Sub-Poisson variance of self-limited tunnel injection

A silicon nanocrystal is charged by electrons that tunnel one at a time through an oxide. Each stored electron lowers the oxide voltage and so slows the next arrival. This guide derives the resulting variance of the electron number. At each line marked "Predict", cover the text below it and answer first.

1. Premises and conventions

The number of stored electrons at time t is n, with n = 0 at t = 0. Angle brackets ⟨ ⟩ denote the average over many repetitions of the same charging pulse. The variance is V = ⟨n²⟩ − ⟨n⟩². The elementary charge e is positive; in exp(x) and in powers such as eᵃ, e is the base of natural logarithms.

P1. Electrons enter singly and none leaves during the pulse.

P2. With n electrons stored, the probability of an arrival in the short time dt is r(n) dt, whatever the earlier arrival times were.

P3. The rate is r(n) = r₀ exp(−a n), with constants r₀ > 0 and a > 0. The number a is the drop in ln r per stored electron.

P4. The constant a is small compared with 1, and the rate is replaced by its tangent at the mean number. This is the linear-noise approximation.

Section 2 connects P3 with tunnelling. Sections 3 to 5 use P1 to P4 alone.

2. Where the exponential rate comes from

Treat the nanocrystal as an equipotential island with capacitance C₁ to the channel and C₂ to the gate. Take the channel as the zero of potential, let the gate be held at V_G, and let the island have potential U. Its charge is −ne, so

−ne = C₁ U + C₂ (U − V_G).

Solving for U gives

U = (C₂ V_G − ne)/(C₁ + C₂).

U is also the voltage across the tunnel oxide. Each electron therefore lowers that voltage by e/C, where C = C₁ + C₂.

Predict: does a lower oxide voltage make the barrier easier or harder to cross?

Let the oxide have thickness d, and let the barrier have height Φ above the electron energy at the channel side. A uniform field makes the barrier height Φ − eUx/d at depth x. In direct tunnelling 0 < eU < Φ, so the electron is below the barrier top all the way across. With an effective mass M in the oxide, the WKB transmission is exp(−S), where

S = (2/ħ) ∫₀ᵈ √(2M(Φ − eUx/d)) dx.

Set y = x/d and u = eU/Φ. Then

S = K g(u), K = 2d √(2MΦ)/ħ, g(u) = ∫₀¹ √(1 − uy) dy = 2[1 − (1 − u)^(3/2)]/(3u).

Differentiating under the integral gives the slope

s(u) = −dg/du = ∫₀¹ y/(2√(1 − uy)) dy.

The integrand is positive for 0 < y ≤ 1, so s(u) > 0. A lower voltage means a larger S: the barrier is harder to cross.

The same slope follows from the closed form of g:

s(u) = 2[1 − (1 − u)^(3/2)]/(3u²) − √(1 − u)/u.

Let u₀ be the value of u for the empty island. After n electrons, u = u₀ − n u₁, with u₁ = e²/(CΦ). Two model premises now lead to P3: the factor in front of exp(−S) does not depend on n, and S is replaced by its tangent at u₀. The tangent gives

S(n) − S(0) = n K s(u₀) u₁.

The rate is thus r₀ exp(−a n), with

a = K s(u₀) e²/(CΦ).

3. Two equations for the averages

Let P(n, t) be the probability of having n electrons at time t. State n gains probability from state n − 1 and loses it to state n + 1:

dP(n, t)/dt = r(n − 1) P(n − 1, t) − r(n) P(n, t),

where the first term on the right is absent for n = 0.

Multiply by a function f(n) and sum over n. In the gain term, rename n − 1 as n. The two sums combine into

d⟨f(n)⟩/dt = ⟨r(n) [f(n + 1) − f(n)]⟩. (A)

The sums converge for powers and exponentials of n: since r(n) ≤ r₀, the count can be coupled to a Poisson count of rate r₀ that is never smaller, and a Poisson count has finite averages of these functions.

Predict: what does (A) say for f = n and for f = n²?

For f = n the bracket is 1. For f = n² it is 2n + 1. Hence

d⟨n⟩/dt = ⟨r⟩,
d⟨n²⟩/dt = ⟨(2n + 1) r⟩.

The variance then obeys

dV/dt = d⟨n²⟩/dt − 2⟨n⟩ d⟨n⟩/dt
= ⟨r⟩ + 2(⟨n r⟩ − ⟨n⟩⟨r⟩). (B)

The first term is the randomness added by the arrivals. The second is twice the covariance of the number and the rate.

Predict: which sign does the covariance have when r falls with n?

It is negative or zero. A repetition that is ahead in n has a lower rate, and one that is behind has a higher rate. The feedback draws the repetitions together.

4. The linear-noise step

Equation (B) is not closed, because ⟨r⟩ and ⟨n r⟩ involve the whole distribution. P4 closes it. Write m for the mean number in this approximation. Since dr/dn = −a r, the tangent at n = m is

r(n) ≈ r(m) [1 − a(n − m)].

Average this line, using ⟨n − m⟩ = 0:

⟨r⟩ = r(m).

Next multiply the tangent by n − m and average:

⟨n r⟩ − m⟨r⟩ = −a r(m) V.

Insert both results into the equations of section 3:

dm/dt = r(m), (C)
dV/dt = r(m) (1 − 2aV). (D)

Predict: both right-hand sides contain r(m). How can time be removed?

Since r(m) > 0, the mean m grows strictly with time and can serve as the clock. Divide (D) by (C):

dV/dm = 1 − 2aV. (E)

The prefactor r₀ has dropped out. At a given mean number the variance depends on a alone, however fast or slow the charging is.

5. Solving for the variance

The island starts empty in every repetition, so V = 0 at m = 0. Multiply (E) by exp(2am) and collect the terms in V:

d[V exp(2am)]/dm = exp(2am).

Integrate from 0 to m:

V exp(2am) = [exp(2am) − 1]/(2a).

Division by exp(2am) gives the result:

V(m) = [1 − exp(−2am)]/(2a). (F)

Predict: what does (F) become for the first few electrons, and what for many?

For 2am much smaller than 1, expand the exponential to second order:

V = m − a m² + …

The leading term is the Poisson value V = m. The first correction is negative.

For m → ∞ the exponential vanishes and

V → 1/(2a).

This is also the value at which the right side of (E) is zero. There the spread added by each arrival is balanced by the feedback.

Between the two limits, the inequality 1 − exp(−z) < z for z > 0, used with z = 2am, gives

V < m for every m > 0.

The statistics are sub-Poisson from the first arrivals on. The ratio V/m, called the Fano factor, is

V/m = [1 − exp(−2am)]/(2am).

It starts at 1 and tends to zero as m grows, because V stays below 1/(2a).

The time needed for a mean number m follows from (C). With r(m) = r₀ exp(−am), separation of variables gives exp(am) dm = r₀ dt, and integration gives

exp(am) = 1 + a r₀ t. (G)

The mean grows logarithmically at late times, while the variance approaches a constant.

Predict: is the tangent of P4 consistent with the variance it produced?

The first term left out of the expansion of r(n)/r(m) is a²(n − m)²/2. Its average is a²V/2. By (F) this is less than a/4, for every m. A small a therefore keeps this term small throughout the charging, including the late stage.

6. A second route, through an exponential of the count

The exponential rate allows a control that does not start from the tangent of r. Define Y = exp(an) and put τ = r₀t.

Predict: what does (A) give for f = Y?

The increase of Y in one arrival is exp(an)(eᵃ − 1). Multiplied by the rate r₀ exp(−an), it becomes r₀(eᵃ − 1), which is free of n. With Y = 1 at the start,

μ = ⟨Y⟩ = 1 + (eᵃ − 1)τ.

This average is exact under P1 to P3. For f = Y² the same step gives

d⟨Y²⟩/dτ = (e²ᵃ − 1)⟨Y⟩.

Integrate from 0 to τ:

⟨Y²⟩ = 1 + (e²ᵃ − 1)[τ + (eᵃ − 1)τ²/2].

Now use e²ᵃ − 1 = (eᵃ − 1)(eᵃ + 1) and (eᵃ − 1)τ = μ − 1:

⟨Y²⟩ = 1 + (eᵃ + 1)[(μ − 1) + (μ − 1)²/2]
= 1 + (eᵃ + 1)(μ² − 1)/2.

Subtract μ²:

Var(Y) = (eᵃ − 1)(μ² − 1)/2. (H)

This too is exact under P1 to P3. The relative variance Var(Y)/μ² is below (eᵃ − 1)/2, so it tends to zero with a.

Predict: how does the spread of Y translate into a spread of n?

Since n = (ln Y)/a, a small deviation of Y from μ shifts n by (Y − μ)/(aμ). To this linear order,

Var(n) ≈ Var(Y)/(a²μ²) = (eᵃ − 1)(1 − 1/μ²)/(2a²).

Let a become small while aτ is held fixed. Then eᵃ − 1 tends to a in ratio, and μ tends to 1 + aτ, which is exp(am) by (G). The leading term is

Var(n) ≈ [1 − exp(−2am)]/(2a),

in agreement with (F). Here the logarithm was linearised instead of the rate, and the starting point was a pair of exact averages.

7. Numerical illustration: a nanocrystal behind a thin oxide

Consider a flat, disc-shaped silicon nanocrystal above a tunnel oxide of thickness d = 3 nm. The model has these assumed parameters:

disc diameter: 20 nm
control-oxide thickness: 10 nm
relative permittivity of both oxides: 3.9
barrier height Φ: 3.1 eV
tunnelling mass M: 0.5 free-electron masses

Both capacitances are taken as parallel-plate values with the area of the disc. The oxide voltage of the empty island is set to 1.5 V, and the pulse is ended at a mean of m = 10 electrons. The numbers that follow belong to this model.

Step 1, the charging voltage. The capacitances are C₁ = 3.62 aF and C₂ = 1.08 aF. Each electron lowers the oxide voltage by e/C = 34.1 mV.

Step 2, the feedback constant. The barrier gives K = 38.3. The starting voltage gives u₀ = 0.484, which is below 1, so the tunnelling is direct. The slope is s(u₀) = 0.307. Together they yield

a = K s(u₀) e²/(CΦ) = 0.129.

The same formula evaluated at the oxide voltage left after 10 electrons gives 0.122. The difference between the two values shows how far the slope of S changes during the pulse. The illustration keeps the starting value, as the tangent premise of section 2 demands.

Predict: will the variance be nearer to m or to 1/(2a)?

Step 3, the variance. The exponent is 2am = 2.58, and (F) gives

V = 3.58.

A Poisson count with the same mean has variance 10. The saturation value is 1/(2a) = 3.87, so V is nearer to saturation. The Fano factor is V/m = 0.358.

The variance starts out along the Poisson line, then bends away below it and flattens towards the saturation value 1/(2a). The figure shows V from (F) and the Poisson variance V = m against the mean number m, with the feedback constant held at a = 0.129; the horizontal line marks 1/(2a).

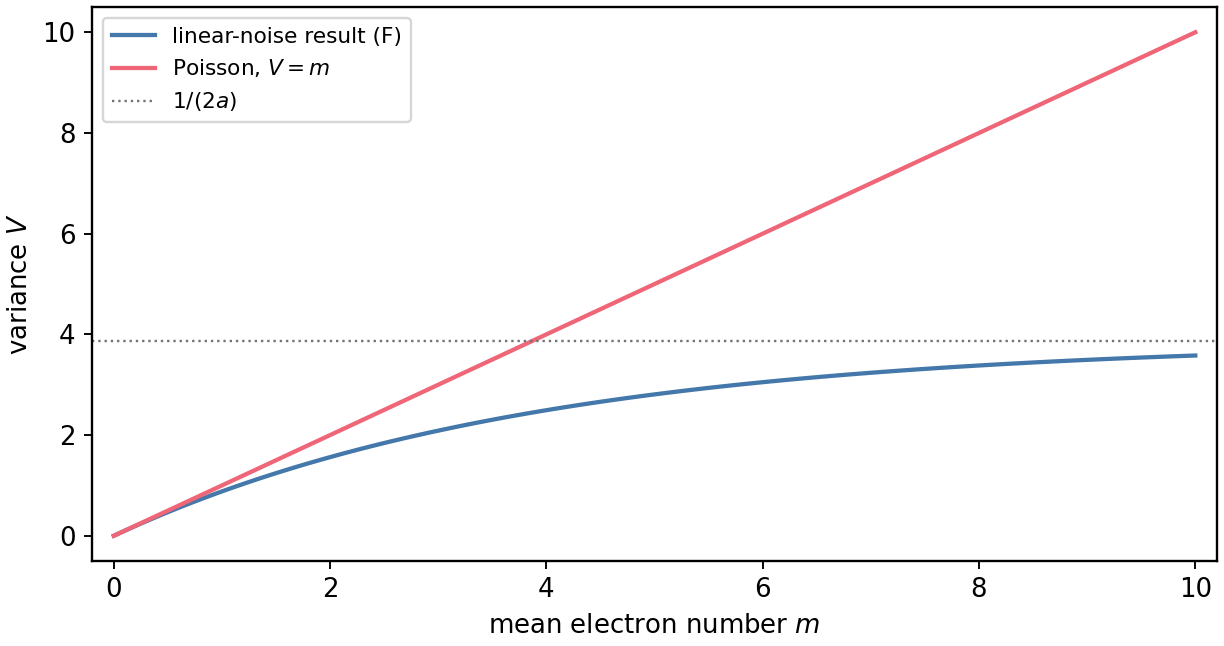

Step 4, the spread in voltage. The standard deviation is √V = 1.89 electrons, against 3.16 for the Poisson count. Multiplied by e/C, these are spreads of 64.5 mV and 108 mV in the island potential.

Step 5, a control without linearised noise. By (G), the pulse lasts r₀t = 20.4 in units of the initial mean waiting time 1/r₀. Solving the probability equation of section 3 numerically for this duration, with the same a and with the states from 0 to 40 electrons, gives a mean of 10.1 and a variance of 3.64. The linear-noise values are 10 and 3.58.

For this model cell, the feedback of the stored charge reduces the variance of the electron number to 35.8 percent of its Poisson value.